\section*{Setting and result}

Use Hartree atomic units. Two identical molecules with isotropic dipole polarisability $\alpha$ interact, in second order and without retardation, as $-C_6/r^6$. Take $m\ge2$ poles $0<x_{\min}=x_1<\dots<x_m=x_{\max}$ with oscillator strengths $f_k>0$, and put $R=x_{\max}/x_{\min}$. The Casimir--Polder formula gives
\begin{equation}
\alpha(i\omega)=\sum_k\frac{f_k}{x_k^2+\omega^2},\qquad
C_6=\frac3\pi\int_0^\infty\alpha(i\omega)^2\,d\omega
=\frac32\sum_{j,k}\frac{f_jf_k}{x_jx_k(x_j+x_k)} .
\label{eq:c6}
\end{equation}

Let $t_l,w_l$ be the nodes and weights of the $n$-point Gauss--Legendre rule. The rule is symmetric, its weights are positive and sum to 2, and its error
\begin{equation}
E_n[g]=\int_{-1}^1g(t)\,dt-\sum_lw_l\,g(t_l)
\end{equation}
vanishes for polynomials of degree up to $2n-1$. The frequency grid and its weights $W_l$ follow from the map
\begin{equation}
\omega=\omega_0\frac{1+t}{1-t},\qquad W_l=\frac{2\omega_0w_l}{(1-t_l)^2},\qquad \omega_0>0 .
\end{equation}

\paragraph{One pole.} The Lorentzian $(2/\pi)\,x/(x^2+\omega^2)$ has unit integral over $\omega>0$. Define $\tan(\theta/2)=\omega_0/x$ with $0<\theta<\pi$, and $\sigma=\sin\theta$. Multiplied by $d\omega/dt$, the Lorentzian becomes
\begin{equation}
h(t)=\frac2\pi\,\frac{\sigma}{1-2t\cos\theta+t^2}
=-\frac2\pi\,\mathrm{Im}\,\frac1{z-t},\qquad z=e^{i\theta}.
\label{eq:h}
\end{equation}
The poles $\omega=\pm ix$ thus move to $t=e^{\pm i\theta}$. The relative error of the grid for this pole is $e_n(x)=E_n[h]$.

A dot denotes $x\,\partial/\partial x$ at fixed $\omega_0$, so $\dot\theta=-\sigma$. The reflection $x\to\omega_0^2/x$ sends $\theta\to\pi-\theta$ and $h(t)\to h(-t)$. It leaves $e_n$ unchanged and reverses the sign of $\dot e_n$.

\paragraph{Many poles.} The error on $1/(x^2+\omega^2)$ is $\pi e_n/(2x)$. In $\alpha^2$, split the terms $j\ne k$ into partial fractions. Generate the terms $j=k$, which have double poles, by applying $-(2x)^{-1}\partial_x$ to $1/(x^2+\omega^2)$. The integral minus its grid value is then
\begin{equation}
\Delta C_6=\sum_k\big[(a_k+b_k)\,e_n(x_k)-a_k\,\dot e_n(x_k)\big],
\label{eq:pair}
\end{equation}
\begin{equation}
a_k=\frac{3f_k^2}{4x_k^3},\qquad
b_k=\frac{3f_k}{x_k}\sum_{j\ne k}\frac{f_j}{x_j^2-x_k^2}.
\end{equation}

\paragraph{Result.} As $n\to\infty$, a simple pole leaves an error $O(\rho^{-2n})$ and a double pole an error $O(n\rho^{-2n})$, with
\begin{equation}
\rho=\cos\frac\theta2+\sin\frac\theta2+\sqrt{\sin\theta}.
\label{eq:rho}
\end{equation}
Call $\omega_0$ best if it maximises $\rho_*=\min_k\rho(x_k)$. Let $n(\epsilon)$ be the smallest $n$ from which on $|\Delta C_6|\le\epsilon C_6$. The best scale is $\omega_0=\sqrt{x_{\min}x_{\max}}$, and with it, for $a_1\ne a_m$ and $\epsilon\to0$,
\begin{equation}
n(\epsilon)\sim\frac{\ln(1/\epsilon)}{2\ln\rho_*}
=\frac{R^{1/4}\ln(1/\epsilon)}{2\sqrt2}\,\big[1+O(R^{-1/2})\big].
\label{eq:count}
\end{equation}

\section*{Route A: the remainder in Legendre functions}

\paragraph{Remainder.} The quotient $[P_n(z)-P_n(t)]/(z-t)$ is a polynomial of degree $n-1$ in $t$, so $E_n$ annihilates it. Since $P_n(t_l)=0$,
\begin{equation}
K_n(z)\equiv E_n\Big[\frac1{z-t}\Big]=\frac{2Q_n(z)}{P_n(z)},\qquad
Q_n(z)=\frac12\int_{-1}^1\frac{P_n(t)}{z-t}\,dt .
\end{equation}
By \eqref{eq:h}, $e_n=-(2/\pi)\,\mathrm{Im}\,K_n(e^{i\theta})$.

\paragraph{Large $n$.} For $z$ off $[-1,1]$ write $z=(u+u^{-1})/2$ with $|u|>1$, and put $q=1-u^{-2}$, so that $\mathrm{Re}\,q>0$. The integrals of Laplace and Heine read
\begin{equation}
P_n=\frac{u^n}\pi\int_0^\pi\Big(1-q\sin^2\frac\phi2\Big)^nd\phi,\qquad
Q_n=u^{-n-1}\int_0^\infty\Big(1+q\sinh^2\frac\phi2\Big)^{-n-1}d\phi .
\end{equation}
Both integrands have their largest modulus at $\phi=0$ and behave there as $\exp(-nq\phi^2/4)$. Laplace's method gives $P_n\sim u^n/\sqrt{\pi nq}$ and $Q_n\sim u^{-n-1}\sqrt{\pi/(nq)}$. With $N=2n+1$,
\begin{equation}
K_n(z)=2\pi\,u^{-N}\,[1+O(1/n)],
\label{eq:K}
\end{equation}
uniformly on compact sets off $[-1,1]$.

\paragraph{Position of the pole.} Put $u=\rho e^{i\psi}$. From $z\mp1=(u\mp1)^2/(2u)$ follows $|z-1|+|z+1|=\rho+\rho^{-1}$: curves of constant $\rho$ are ellipses with foci $\pm1$. For $z=e^{i\theta}$ the focal distances are $2\sin(\theta/2)$ and $2\cos(\theta/2)$. The semi-axes are therefore
\begin{equation}
\frac{\rho+\rho^{-1}}2=\cos\frac\theta2+\sin\frac\theta2,\qquad
\frac{\rho-\rho^{-1}}2=\sqrt\sigma ,
\end{equation}
the second because their squares differ by 1. Their sum is \eqref{eq:rho}. The real part of $z$ fixes $\cos\psi=\cos(\theta/2)-\sin(\theta/2)$, with $0<\psi<\pi$. Then \eqref{eq:K} yields
\begin{equation}
e_n=4\rho^{-N}\big[\sin N\psi+O(1/n)\big].
\label{eq:eA}
\end{equation}

\paragraph{Double pole.} Let $s=(u-u^{-1})/2$. Then $s^2=z^2-1=2i\sigma z$ and $\mathrm{Im}\,s>0$, so $s=\sqrt{2\sigma}\,e^{i(\theta/2+\pi/4)}$. Also $\dot u/u=\dot z/s=-i\sigma z/s=-s/2$. The estimate \eqref{eq:K} is uniform and $K_n$ is analytic, so it may be differentiated:
\begin{equation}
\dot e_n=2N\sqrt{2\sigma}\,\rho^{-N}
\Big[\sin\Big(N\psi-\frac\theta2-\frac\pi4\Big)+O(1/n)\Big].
\label{eq:dA}
\end{equation}

\paragraph{The rate is attained.} The function $\rho(\theta)$ is symmetric about $\pi/2$ and rises towards it. Hence $\rho_*$ belongs to $x_1$ or $x_m$, and for $R>1$ that pole has $\theta\ne\pi/2$. Its phase in \eqref{eq:dA} advances by $2\psi$ per added point, which is no multiple of $\pi$. The sine therefore cannot be small at two successive $n$.

If $x_1$ and $x_m$ have equal $\rho$, their $\dot e_n$ are opposite, and the leading term of \eqref{eq:pair} carries the factor $a_1-a_m\ne0$. In either case the larger of two successive values of $|\Delta C_6|$ lies, for large $n$, between fixed positive multiples of $n\rho_*^{-2n}$. Taking logarithms gives $n(\epsilon)\sim\ln(1/\epsilon)/(2\ln\rho_*)$.

\paragraph{Best scale.} Raising $\omega_0$ raises both $\theta_1$ and $\theta_m$. The smaller of the two values of $\rho$ is greatest when the angles lie symmetrically about $\pi/2$. Then $\tan(\theta_1/2)\tan(\theta_m/2)=1$, that is, $\omega_0^2=x_{\min}x_{\max}$. Inserting $\tan(\theta_m/2)=R^{-1/2}$ in \eqref{eq:rho},
\begin{equation}
\rho_*=\frac{1+\sqrt2\,R^{1/4}+R^{1/2}}{\sqrt{1+R}},\qquad
\ln\rho_*=\sqrt2\,R^{-1/4}\big[1+O(R^{-1/2})\big].
\label{eq:star}
\end{equation}
This completes \eqref{eq:count}.

\section*{Route B: a Chebyshev series and positive weights}

\paragraph{Error per mode.} Let $T_k(\cos\phi)=\cos k\phi$. The error $E_n[T_k]$ vanishes for $k<2n$ by degree, and for odd $k$ by symmetry. For even $k\ge2n$ the integral of $T_k$ is $-2/(k^2-1)$. The quadrature sum has modulus at most 2, because $|T_k|\le1$ and the weights are positive. Hence $|E_n[T_k]|\le8/3$, and for an absolutely convergent series $h=\sum_kc_kT_k$,
\begin{equation}
|e_n|\le\frac83\sum_{p\ge n}|c_{2p}| .
\label{eq:tail}
\end{equation}

\paragraph{Coefficients.} For $\mathrm{Re}\,\zeta>0$, summing two geometric series gives
\begin{equation}
\frac1{\cosh\zeta-\cos\phi}=\frac1{\sinh\zeta}\Big(1+2\sum_{k\ge1}e^{-k\zeta}\cos k\phi\Big).
\end{equation}
Choose $\cosh\zeta=e^{i\theta}$. Comparison with \eqref{eq:h} shows that, for $k\ge1$,
\begin{equation}
c_k=-\frac4\pi\,\mathrm{Im}\,\frac{e^{-k\zeta}}{\sinh\zeta},\qquad
|\sinh\zeta|^2=|e^{2i\theta}-1|=2\sigma .
\end{equation}

\paragraph{Decay constant.} With $\zeta=\eta+i\chi$ the condition on $\zeta$ splits into $\cosh\eta\cos\chi=\cos\theta$ and $\sinh\eta\sin\chi=\sigma$. Eliminate $\chi$:
\begin{equation}
\frac{1-\sigma^2}{\cosh^2\eta}+\frac{\sigma^2}{\sinh^2\eta}=1
\quad\Longrightarrow\quad\sinh^4\eta=\sigma^2 .
\end{equation}
Thus $\eta=\mathrm{arsinh}\sqrt\sigma$ and $e^\eta=\sqrt{1+\sigma}+\sqrt\sigma$. Since $1+\sigma=[\cos(\theta/2)+\sin(\theta/2)]^2$, this is the $\rho$ of \eqref{eq:rho}.

\paragraph{Simple pole.} Insert $|c_k|\le(4/\pi)\rho^{-k}/\sqrt{2\sigma}$ in \eqref{eq:tail} and use $1-\rho^{-2}=2\sqrt\sigma/\rho$. For every $n\ge1$,
\begin{equation}
|e_n|\le\frac{8\sqrt2}{3\pi}\,\frac{\rho^{1-2n}}{\sigma}.
\label{eq:eB}
\end{equation}

\paragraph{Double pole.} Differentiating $\cosh\zeta=e^{i\theta}$ gives $\dot\zeta=-\frac12\sinh\zeta$. Hence
\begin{equation}
\dot c_k=-\frac2\pi\,\mathrm{Im}\big[e^{-k\zeta}(k+\coth\zeta)\big],\qquad
|\dot c_k|\le\frac2\pi\,\rho^{-k}\Big(k+\frac1{\sqrt{2\sigma}}\Big).
\end{equation}
The differentiated series converges locally uniformly in $x$, so \eqref{eq:tail} holds for $\dot e_n$ with $\dot c_k$ in place of $c_k$. The additional sum is
\begin{equation}
\sum_{p\ge n}2p\,\rho^{-2p}=\frac{\rho^{1-2n}}{2\sqrt\sigma}\Big(2n+\frac1{\rho\sqrt\sigma}\Big).
\end{equation}
With $1/\rho+1/\sqrt2<2$,
\begin{equation}
|\dot e_n|\le\frac{16}{3\pi}\,\rho^{1-2n}\Big(\frac n{\sqrt\sigma}+\frac1\sigma\Big).
\label{eq:dB}
\end{equation}
By \eqref{eq:pair}, $|\Delta C_6|$ is at most a constant times $n\rho_*^{-2n}$.

\paragraph{Best scale and count.} Both bounds fall as $\sigma$ rises, and
\begin{equation}
\sigma=\frac{2x\omega_0}{x^2+\omega_0^2}=\frac1{\cosh\ln(x/\omega_0)} .
\end{equation}
The largest $|\ln(x/\omega_0)|$ on $[x_{\min},x_{\max}]$ is at least $\frac12\ln R$, with equality at $\omega_0=\sqrt{x_{\min}x_{\max}}$. The smallest $\sigma$ is then $\sigma_*=2\sqrt R/(1+R)$. By \eqref{eq:eB}, $|e_n|\le\epsilon$ on the whole interval once
\begin{equation}
n\ge\frac12+\frac{\ln[8\sqrt2/(3\pi\sigma_*\epsilon)]}{2\,\mathrm{arsinh}\sqrt{\sigma_*}} .
\label{eq:nB}
\end{equation}
For $C_6$ the extra factor $n$ adds a term of order $\ln\ln(1/\epsilon)$ to the numerator. Since $\mathrm{arsinh}\sqrt{\sigma_*}=\sqrt2R^{-1/4}[1+O(R^{-1/2})]$, the leading term as $\epsilon\to0$ is again \eqref{eq:count}, here as a sufficient number of points.

\section*{Fixed tolerance: $R^{1/4}$ against $\ln R$}

Fix $0<\epsilon<1$ and require a single-pole relative error of at most $\epsilon$ for all $x$ in $[x_{\min},x_{\max}]$.

\paragraph{Mapped rule.} The polynomial $\frac d{dt}[(1-P_n^2)/(1-t)]$ has degree $2n-2$, equals $(1-t_l)^{-2}$ at the nodes, and integrates to $2P_n'(1)=n(n+1)$. Therefore $\sum_lW_l=2\omega_0n(n+1)$. The Lorentzian is at most $2/(\pi x)$, so $1-e_n\le4n(n+1)\omega_0/(\pi x)$. By reflection the same holds with $x/\omega_0$ in place of $\omega_0/x$. One of $\omega_0/x_{\max}$ and $x_{\min}/\omega_0$ is at most $R^{-1/2}$. For any $\omega_0$ the requirement thus forces
\begin{equation}
n(n+1)\ge\frac\pi4(1-\epsilon)\sqrt R .
\end{equation}

\paragraph{Minimax grid.} A minimax grid minimises the largest relative error on the interval over all nodes and weights. Any explicit grid therefore bounds its size from above. With $\omega=e^v$ the Lorentzian becomes $\pi^{-1}\mathrm{sech}(v-\ln x)$. For nodes $v_l=v_0+l\delta$, Poisson summation gives
\begin{equation}
\frac\delta\pi\sum_{l=-\infty}^\infty\mathrm{sech}(v_l-\ln x)
=1+2\sum_{p\ge1}\mathrm{sech}\frac{\pi^2p}\delta\,\cos\frac{2\pi p(\ln x-v_0)}\delta .
\end{equation}
The error is at most $4/(e^{\pi^2/\delta}-1)$, which equals $\epsilon/2$ for $\delta=\pi^2/\ln(1+8/\epsilon)$.

Keep the nodes from $v_0=\ln x_{\min}-L$ up to the first one beyond $\ln x_{\max}+L$. Since $\mathrm{sech}\,v<2e^{-|v|}$, the two dropped tails total at most $(4/\pi)e^{-L}$. This equals $\epsilon/2$ for $L=\ln[8/(\pi\epsilon)]$. Counting nodes,
\begin{equation}
n_{\mathrm{minimax}}\le2+\frac{\ln(1+8/\epsilon)}{\pi^2}\Big(\ln R+2\ln\frac8{\pi\epsilon}\Big).
\end{equation}
At fixed $\epsilon$ the mapped rule needs at least of order $R^{1/4}$ points, and a minimax grid at most of order $\ln R$.

\section*{A three-pole model of $\mathrm H_2$}

Assume poles $x_k=0.5,\ 1,\ 4$ with assumed strengths $f_k=1.2,\ 0.7,\ 0.1$. The strengths sum to 2, as the Thomas--Reiche--Kuhn rule requires for two electrons. All numbers below belong to this model.

Equation \eqref{eq:c6} gives $C_6=12.42$. With $R=8$ the best scale is $\omega_0=1.41$, and \eqref{eq:star} gives $\rho_*=2.069$.

The table lists $\Delta C_6/C_6$. The grid column is the quadrature itself. Route A inserts the leading terms of \eqref{eq:eA} and \eqref{eq:dA} in \eqref{eq:pair}. Route B inserts \eqref{eq:eB} and \eqref{eq:dB}, with the moduli of the coefficients.

\begin{center}
\begin{tabular}{rrrr}
$n$ & grid & route A & route B (bound)\\
\hline
4 & $0.0203$ & $0.0215$ & $0.0643$\\
6 & $-0.00173$ & $-0.00178$ & $0.00449$\\
8 & $1.11 \times 10^{-4}$ & $1.12 \times 10^{-4}$ & $2.99 \times 10^{-4}$\\
10 & $-4.77 \times 10^{-6}$ & $-4.79 \times 10^{-6}$ & $1.93 \times 10^{-5}$
\end{tabular}
\end{center}

In each row route A reproduces the sign and size of the error, and the bound of route B holds. For $\epsilon=1 \times 10^{-6}$ the first form of \eqref{eq:count} gives $9.5$ points and the large-$R$ form $8.2$. Both omit the prefactor of $\rho_*^{-2n}$, and the error at $n=10$ still exceeds this $\epsilon$.

The relative error $|\Delta C_6|/C_6$ of the three-pole model is plotted against $n$ at $\omega_0=1.41$, with lines at $\epsilon=1 \times 10^{-6}$ and at the leading count of 9.5 points. The four grid values nearly coincide with route A, whose oscillating phase makes the descent uneven. The bound of route B discards that phase and runs smoothly above them, falling as $n\rho_*^{-2n}$ for large $n$.

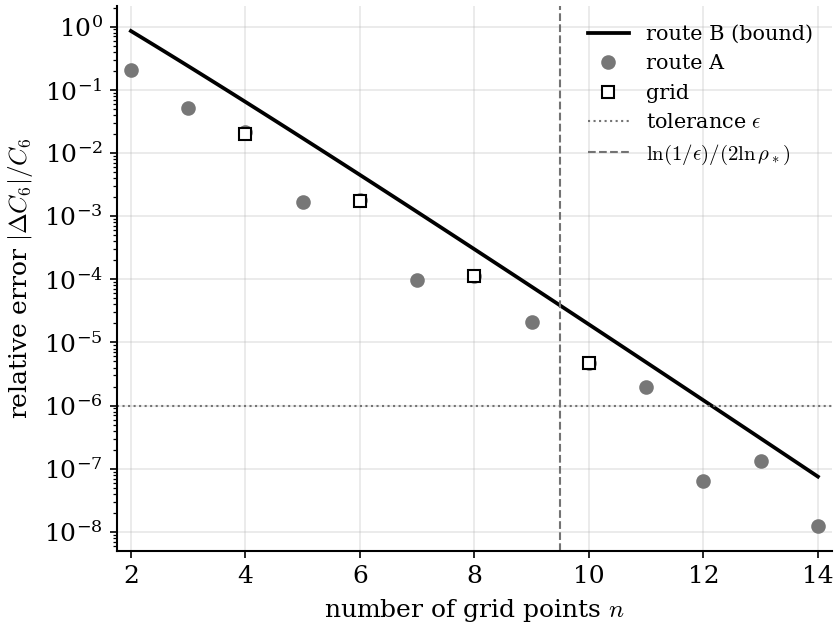

\section*{What each route assumes}

\paragraph{Both routes.} The polarisability is a finite sum of poles with $x_k>0$, evaluated without error at the nodes. The poles, the strengths and $\omega_0$ do not depend on $n$. The best scale is defined through $\rho_*$, which does not contain the strengths $f_k$.

\paragraph{Route A.} The nodes are the zeros of $P_n$, and the integrals of Laplace and Heine represent $P_n$ and $Q_n$. Laplace's method takes $n\to\infty$ at fixed $z$ off $[-1,1]$. In \eqref{eq:count} the limit $\epsilon\to0$ therefore precedes $R\to\infty$. The lower bound on the error uses $R>1$ and, when the extreme poles have equal $\rho$, $a_1\ne a_m$. The route gives the amplitude and phase of the error and shows that the count is necessary as well as sufficient.

\paragraph{Route B.} The rule enters through three properties: positive weights, symmetry, and zero error up to degree $2n-1$. No Legendre asymptotics and no condition on the $a_k$ are used. The bounds \eqref{eq:eB} and \eqref{eq:dB} hold for every $n\ge1$, and \eqref{eq:nB} for every $R$. The triangle inequality discards the phases, so this route optimises an upper bound and gives a sufficient count.